\section*{Effective diffusion tensor across alternating dimer domains}

\subsection*{Model and result}

A single-stepped Si(001) surface carrying Ge adatoms is modelled as a periodic array of straight, fixed steps of zero width, parallel to $y$, between terraces of alternating $2\times1$ and $1\times2$ reconstruction. The period along $x$ is $P=2L$, where $L$ is the mean terrace width. Terraces A have dimer rows parallel to the steps and width $\varphi P$; terraces B have rows perpendicular to the steps and width $(1-\varphi)P$. The adatoms are dilute and independent, and none is deposited, desorbed or captured by a step. They are assumed to diffuse with coefficient $D_f$ along the rows and $D_s<D_f$ across them. Thus $(D_x,D_y)$ equals $(D_s,D_f)$ on A and $(D_f,D_s)$ on B.

An adatom is bound more strongly on A than on B by an energy $\varepsilon$, and the equilibrium densities are taken to be in the ratio $w=\exp(\varepsilon/k_BT)$. With weights $w_A=w$ and $w_B=1$, the density $n$ on terrace $i$ defines a reduced density $u=n/w_i$, which is uniform in equilibrium. The current across each step is the permeability $\kappa$ times the drop of $u$ at that step. A transparent step is the limit $\kappa\to\infty$, in which $u$ is continuous.

The density averaged over a period diffuses with a tensor that is diagonal in $x$ and $y$. Its components across and along the steps are
\begin{equation}\label{eq:general}
\begin{aligned}
\frac{1}{D_\perp}&=W\left[\frac{\varphi}{wD_s}+\frac{1-\varphi}{D_f}+\frac{2}{\kappa P}\right],\\
D_\parallel&=\frac{\varphi wD_f+(1-\varphi)D_s}{W},
\end{aligned}
\end{equation}
where $W=\varphi w+1-\varphi$. The premise of the averaging is slow variation: times far above $P^2/D_\perp$, and lengths far above $P$ across the steps and far above $P\sqrt{D_\parallel/D_\perp}$ along them.

The \emph{reference surface} has equal widths ($\varphi=1/2$), equal binding energies ($w=1$) and transparent steps. For it,
\begin{equation}\label{eq:ref}
D_\perp^0=\frac{2D_fD_s}{D_f+D_s},\qquad D_\parallel^0=\frac{D_f+D_s}{2}.
\end{equation}

\subsection*{Question}

Let $D_{f,s}=D_0\exp(-E_{f,s}/k_BT)$, with the assumed model parameters $D_0=$ 0.001 cm$^2$/s, $E_f=$ 0.6 eV, $E_s=$ 0.9 eV and $L=$ 10 nm. All numbers below belong to this model. At $T=$ 700 K it has $D_f=$ 4.79 $\mu$m$^2$/s and $D_s=$ 0.0331 $\mu$m$^2$/s, whose ratio is $\rho=D_f/D_s=$ 145. Equation~\eqref{eq:ref} gives $D_\perp^0=$ 0.0658 $\mu$m$^2$/s and $D_\parallel^0=$ 2.41 $\mu$m$^2$/s.

Starting each time from the reference surface, predict the factors $R_\perp=D_\perp/D_\perp^0$ and $R_\parallel=D_\parallel/D_\parallel^0$ when
\begin{enumerate}
\item[(a)] all terraces are made twice as wide;
\item[(b)] either $D_f$ or $D_s$ is doubled;
\item[(c)] the A terraces widen to $\varphi=$ 0.7 at fixed period;
\item[(d)] the binding on A is strengthened or weakened by an assumed 30 meV, at fixed $D_f$ and $D_s$;
\item[(e)] the steps acquire an assumed permeability $\kappa=$ 10 $\mu$m/s;
\item[(f)] the temperature rises to $T'=$ 750 K.
\end{enumerate}

\subsection*{Answer by reasoning}

The terraces conduct in series across the steps and in parallel along them. For $\rho\gg1$, with $w$ and $\varphi/(1-\varphi)$ of order one, terrace A dominates over B in both directions: it is the bottleneck along $x$ and the fast lane along $y$. The fraction of adatoms on A is $p=\varphi w/W$. For transparent steps, dropping the resistance and the conductance of B from Eq.~\eqref{eq:general} leaves
\begin{equation}\label{eq:estimate}
D_\perp\approx\frac{pD_s}{\varphi^2},\qquad D_\parallel\approx pD_f .
\end{equation}
Relative to the terms kept, the dropped terms are $w(1-\varphi)/(\varphi\rho)$ and $(1-\varphi)/(\varphi w\rho)$, respectively.

(a) Neither $p$ nor $\varphi$ changes, so both components stay the same.

(b) Doubling $D_f$ doubles $D_\parallel$ and leaves the bottleneck as it was. Doubling $D_s$ doubles $D_\perp$ and leaves the fast lane as it was.

(c) Here $p=\varphi$. The bottleneck lengthens and the fast lane holds more adatoms, so $D_\perp$ falls by the factor $1/(2\varphi)$ and $D_\parallel$ rises by the factor $2\varphi$.

(d) Stronger binding on A puts more adatoms into both the bottleneck and the fast lane. Both components rise by the factor $2p=2w/(1+w)$. Weaker binding lowers both.

(e) Two step resistances $1/\kappa$ per period add to the terrace resistance $L/D_s$, so $D_\perp$ falls by the factor $1/[1+2D_s/(\kappa L)]$. The populations, and hence $D_\parallel$, are unchanged.

(f) $D_\perp$ follows $D_s$ and $D_\parallel$ follows $D_f$. They rise by the factors $m_s$ and $m_f$, respectively, where
\begin{equation}\label{eq:m}
m_{f,s}=\exp\left[\frac{E_{f,s}}{k_B}\left(\frac1T-\frac1{T'}\right)\right].
\end{equation}
Since $E_s>E_f$, the anisotropy $D_\parallel/D_\perp$ falls.

\subsection*{Proof of the tensor}

On terrace $i$, Fick's law and conservation of adatoms read
\begin{equation}
j_x=-w_iD_{x,i}\,\partial_xu,\qquad j_y=-w_iD_{y,i}\,\partial_yu,\qquad w_i\,\partial_tu=-\nabla\cdot\mathbf j .
\end{equation}
Under slow variation, each period is in the steady state that belongs to the local mean gradient of $u$, written $-(g_x,g_y)$. This state has the form $u=U(x)-g_yy$ with $U(x+P)=U(x)-g_xP$.

Since $j_y$ is independent of $y$, the steady current $j_x$ is a constant $J_x$. It is the same on both terraces because the steps capture nothing. The drops of $u$ over two terraces and two steps add to
\begin{equation}\label{eq:series}
g_xP=J_x\left[\frac{\varphi P}{wD_s}+\frac{(1-\varphi)P}{D_f}+\frac{2}{\kappa}\right].
\end{equation}
The current along the steps, averaged over a period, is
\begin{equation}\label{eq:parallel}
J_y=\left[\varphi wD_f+(1-\varphi)D_s\right]g_y .
\end{equation}
$J_x$ does not contain $g_y$ and $J_y$ does not contain $g_x$, so the tensor is diagonal.

To leading order in the gradients the mean density is $N=Wu$, whence $\nabla N=-W(g_x,g_y)$. Writing $J_x=-D_\perp\partial_xN$ and $J_y=-D_\parallel\partial_yN$ in Eqs.~\eqref{eq:series} and \eqref{eq:parallel} gives Eq.~\eqref{eq:general}. Conservation of adatoms then gives $\partial_tN=D_\perp\partial_x^2N+D_\parallel\partial_y^2N$.

\subsection*{Answer by calculation}

Define $\eta=(\rho-1)/(\rho+1)$. For $w=1$ and transparent steps, Eq.~\eqref{eq:general} gives, at any $\varphi$,
\begin{equation}\label{eq:product}
D_\perp D_\parallel=D_fD_s .
\end{equation}

(a) The period enters Eq.~\eqref{eq:general} through $2/(\kappa P)$, which vanishes for transparent steps. Hence $R_\perp=R_\parallel=1$.

(b) Multiplying $D_f$ by any factor $m_f$ and $D_s$ by any factor $m_s$ gives
\begin{equation}\label{eq:scale}
R_\parallel=\frac{m_f\rho+m_s}{\rho+1},\qquad R_\perp=\frac{m_fm_s}{R_\parallel}.
\end{equation}

(c) Unequal widths give $R_\parallel=1+\eta(2\varphi-1)$, and Eq.~\eqref{eq:product} gives $R_\perp=1/R_\parallel$.

(d) Unequal binding gives
\begin{equation}
R_\perp=\frac{2(\rho+1)}{\rho+1+w+\rho/w},\qquad R_\parallel=\frac{2(w\rho+1)}{(1+w)(\rho+1)} .
\end{equation}
To first order in $\varepsilon$, both equal $1+\eta\varepsilon/(2k_BT)$. $R_\parallel$ increases monotonically with $w$. $R_\perp$ peaks where $w+\rho/w$ is least, at $w=\sqrt\rho$, which in the model means $\varepsilon=$ 150 meV and $R_\perp=$ 1.72. For $w>\rho$ the depleted terrace B has the larger resistance, and $R_\perp$ is below 1.

The two factors rise together with the reasoned estimate $2w/(1+w)$ at small $\varepsilon$ and then part: $R_\parallel$ stays with the estimate and levels off near 2, while $R_\perp$ passes its peak and falls back through 1 at $\varepsilon=$ 300 meV, where $w=\rho$. They are plotted against the binding energy for equal widths and transparent steps at $T=$ 700 K, with $\rho=$ 145 held fixed. The estimate misses the fall because it drops the resistance of terrace B.

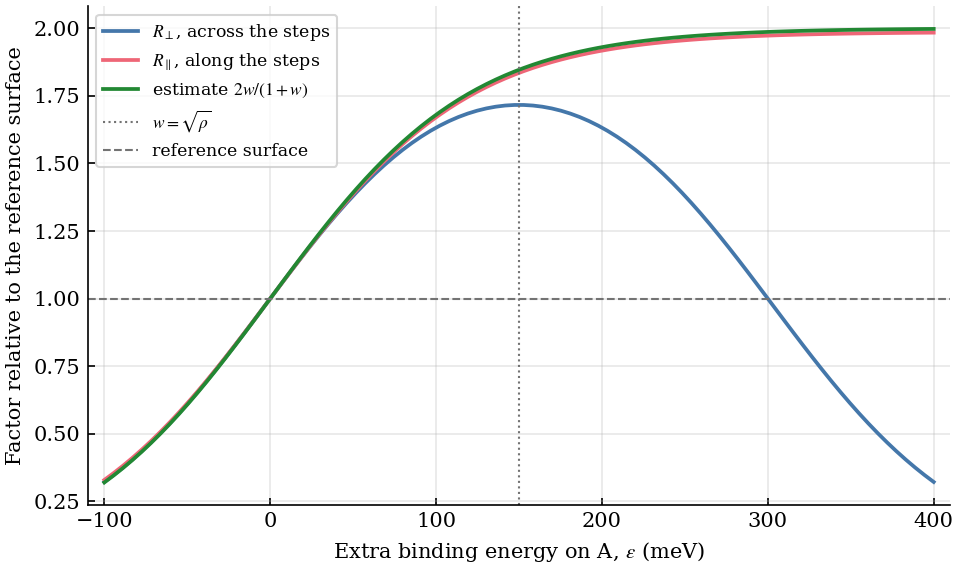

(e) Finite permeability gives
\begin{equation}
R_\perp=\frac{1}{1+D_\perp^0/(\kappa L)},\qquad R_\parallel=1 .
\end{equation}
The component across the steps is halved at $\kappa=D_\perp^0/L=$ 6.58 $\mu$m/s. The terrace width now matters: at the assumed permeability, doubling $L$ raises $R_\perp$ from 0.603 to 0.752.

(f) Equation~\eqref{eq:scale} applies with the factors of Eq.~\eqref{eq:m}. The apparent activation energies $-d\ln D/d(1/k_BT)$ of the two components are
\begin{equation}
E_\perp=\frac{D_sE_f+D_fE_s}{D_f+D_s},\qquad E_\parallel=\frac{D_fE_f+D_sE_s}{D_f+D_s},
\end{equation}
equal to 0.898 eV and 0.602 eV at 700 K. On heating to 750 K, the anisotropy $(1+\rho)^2/(4\rho)$ falls from 36.6 to 26.4.

\begin{center}
\begin{tabular}{lcccc}
\hline
 & \multicolumn{2}{c}{$R_\perp$} & \multicolumn{2}{c}{$R_\parallel$}\\
Change & reasoned & calculated & reasoned & calculated\\
\hline
(a) $L$ doubled & 1 & 1 & 1 & 1\\
(b) $D_f$ doubled & 1 & 1.003 & 2 & 1.993\\
(b) $D_s$ doubled & 2 & 1.986 & 1 & 1.007\\
(c) A wider & 0.714 & 0.717 & 1.400 & 1.395\\
(d) A binds more strongly & 1.244 & 1.238 & 1.244 & 1.240\\
(d) A binds more weakly & 0.756 & 0.758 & 0.756 & 0.760\\
(e) finite $\kappa$ & 0.601 & 0.603 & 1 & 1\\
(f) heating & 2.704 & 2.697 & 1.941 & 1.946\\
\hline
\end{tabular}
\end{center}

For each of these changes, the factors reasoned from terrace A and the steps agree with the calculated ones to within 1 percent.